Dear Clara,

The filling of your copper-lined glass via by molten Sn-Bi reduces to two linear equations with one decaying mode. They give the front position $h(t)$ in closed form, with a constant speed at first and, in a long enough channel, the Washburn law at late times.

**Premises**

The via is a circular channel of radius $r$, vented at the far end, with the same pressure $p_0$ in the gas and in the solder reservoir. The liner sets one fixed contact angle $\theta$ along the whole wall. Density $\rho$, viscosity $\eta$ and surface tension $\gamma$ are constant. Gravity and the inertia of the reservoir are left out. The wall drag on the column has its Poiseuille value at every instant, $8\pi\eta h v$, where $v=dh/dt$ is the mean speed.

The mouth needs a premise of its own. Solder enters with a flat velocity profile and brings in momentum at the rate $\rho\pi r^2v^2$. I take the pressure at the mouth to be $p_0-\rho v^2$, so that this inflow and the pressure deficit cancel. The momentum of the column, $\rho\pi r^2hv$, then changes through capillarity and drag alone:

$$\rho\pi r^2\frac{d(hv)}{dt}=2\pi r\gamma\cos\theta-8\pi\eta hv .$$

With

$$A=\frac{8\eta}{\rho r^2},\qquad B=\frac{2\gamma\cos\theta}{\rho r},$$

this becomes $d(hv)/dt+A\,hv=B$. The via starts empty, with a finite speed, so $h$ and $hv$ both vanish at $t=0$.

**A two-variable model**

Take two variables, $X=A^2h^2/(2B)$ and $U=A\,hv/B$, and the time $\tau=At$. Since $d(h^2/2)/dt=hv$,

$$\frac{dX}{d\tau}=U,\qquad \frac{dU}{d\tau}=1-U .$$

No parameter is left. Adding the constant 1 as a third component turns the pair into one matrix equation:

$$\frac{d}{d\tau}\begin{pmatrix}X\\U\\1\end{pmatrix}=N\begin{pmatrix}X\\U\\1\end{pmatrix},\qquad
N=\begin{pmatrix}0&1&0\\0&-1&1\\0&0&0\end{pmatrix}.$$

The eigenvalues of $N$ are $0,0,-1$. Multiplication gives $N^3=-N^2$, so the exponential series sums to

$$e^{N\tau}=1+N\tau+N^2F(\tau),\qquad F(\tau)=\tau-1+e^{-\tau}.$$

Acting on the initial vector $(0,0,1)$, it yields $X=F(\tau)$ and $U=1-e^{-\tau}$. In the original variables,

$$h^2=\frac{2B}{A}\left[t-\frac{1-e^{-At}}{A}\right].$$

This is the general statement for every positive $A$ and $B$ under the premises above. The two-variable model reproduces it without truncation.

**The two limits**

For short times $F\to\tau^2/2$, hence $h\to\sqrt B\,t$. For long times $F/\tau\to1$, hence

$$h^2\to\frac{2B}{A}t=\frac{r\gamma\cos\theta}{2\eta}\,t ,$$

which is the Washburn law. For $\tau>0$ we have $F<\tau^2/2$ and $F<\tau$, so the front lies behind both limiting laws. The table compares them in scaled form.

| $At$ | $hA/\sqrt B$ | $h$ / constant-speed law | $h$ / Washburn law |
|---|---|---|---|
| 1/10 | 0.0984 | 0.984 | 0.220 |
| 1 | 0.858 | 0.858 | 0.607 |
| 10 | 4.24 | 0.424 | 0.949 |

**What the mouth costs**

Multiplying the momentum equation by $v$ gives the energy budget per unit of $\rho\pi r^2$:

$$Bv=\frac{d}{dt}\left(\frac{hv^2}{2}\right)+A\,hv^2+\frac{v^3}{2}.$$

The terms on the right are the growth of the kinetic energy reckoned with the mean speed, the wall dissipation and a loss at the mouth. At the start $v^2=B$, and the mouth takes half of the capillary work. The speed $\sqrt B$ therefore belongs to an entrance with this loss.

A lossless entrance obeys Bernoulli's law, with mouth pressure $p_0-\rho v^2/2$ when the reservoir's inertia is left out. The balance is then $h\,dv/dt+v^2/2+A\,hv=B$, and the initial speed is $\sqrt{2B}$. A measured initial speed can thus distinguish the two mouth premises if $B$ is known independently.

**Numbers for your via**

The radius is 50 µm, and I take a depth $d$ of 300 µm. For the solder I use a model liquid with assumed density 8500 kg/m³, viscosity 0.002 Pa s, surface tension 0.4 N/m and contact angle 30°. The results below are the model's, not measured properties of Sn-Bi.

They give $1/A$ = 1.33 ms and $\sqrt B$ = 1.28 m/s. The length at which the limiting laws exchange roles is of order $\sqrt B/A$ = 1.70 mm, which is longer than the via.

Setting $h=d$ requires $F(\tau_f)=q$ with $q=A^2d^2/(2B)$. The positive solution is

$$t_f=\frac{\tau_f}{A}=\frac{1+q+W\!\left(-e^{-1-q}\right)}{A},$$

where $W$ is the principal branch of the Lambert function, defined by $We^W=z$ for argument $z$. The three predictions for the filling time are:

- full formula: 242 µs;
- constant speed, $d/\sqrt B$: 235 µs;
- Washburn law, $Ad^2/(2B)$: 20.8 µs.

The full time exceeds the constant-speed value by 3.04 % and the Washburn value by a factor of 11.6. In this model the via fills in its inertial stage, at $At_f$ = 0.182.

**Which radius fills fastest?**

In the inertial stage $d/\sqrt B\propto\sqrt r$, so a narrower via fills sooner. In the Washburn stage the time goes as $1/r$, so a narrower via fills later. Between them lies a best radius. At fixed depth and liquid,

$$r^3=\frac{16\eta^2d^2}{\rho\gamma\cos\theta\,F(\tau_f)},\qquad t_f=\frac{\rho r^2\tau_f}{8\eta}\propto\tau_f\,F(\tau_f)^{-2/3}.$$

The derivative of $\ln t_f$ with respect to $\tau_f$ has the sign of

$$g(\tau_f)=\tau_f-3+(3+2\tau_f)e^{-\tau_f}.$$

This function starts at zero, first falls and then rises without bound, so it has one positive root, and $t_f$ has its minimum there. The root is $\tau_f$ = 2.15. For the model solder and your depth, the best radius is 11.6 µm, with a filling time of 153 µs.

The plot below shows the filling time against the radius for the model solder, with the depth held at 300 µm and the contact angle at 30°. The full formula lies above both limiting laws, approaching the Washburn law in narrow vias and the constant-speed law in wide ones. Its minimum lies close to the radius at which the two laws cross.

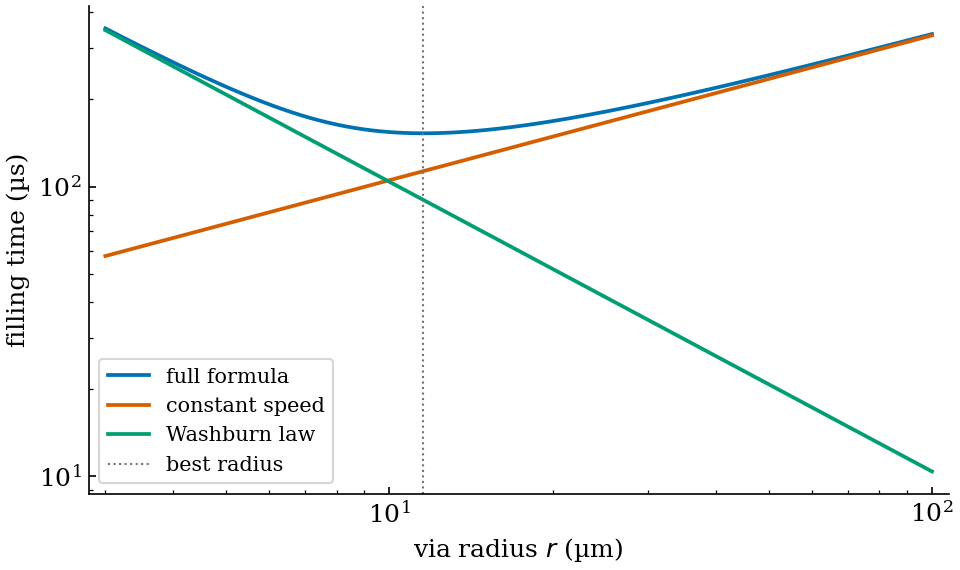

**A measurement that separates the parameters**

In a channel much longer than $\sqrt B/A$, plot $h^2$ against $t$. The late asymptote is

$$h^2=\frac{2B}{A}\left(t-\frac1A\right).$$

Extended back to $h^2=0$, it meets the time axis at $1/A=\rho r^2/(8\eta)$. This intercept contains neither surface tension nor contact angle. With $\rho$ and $r$ known it gives $\eta$, and the slope then gives $\gamma\cos\theta$.

Yours,
Henrik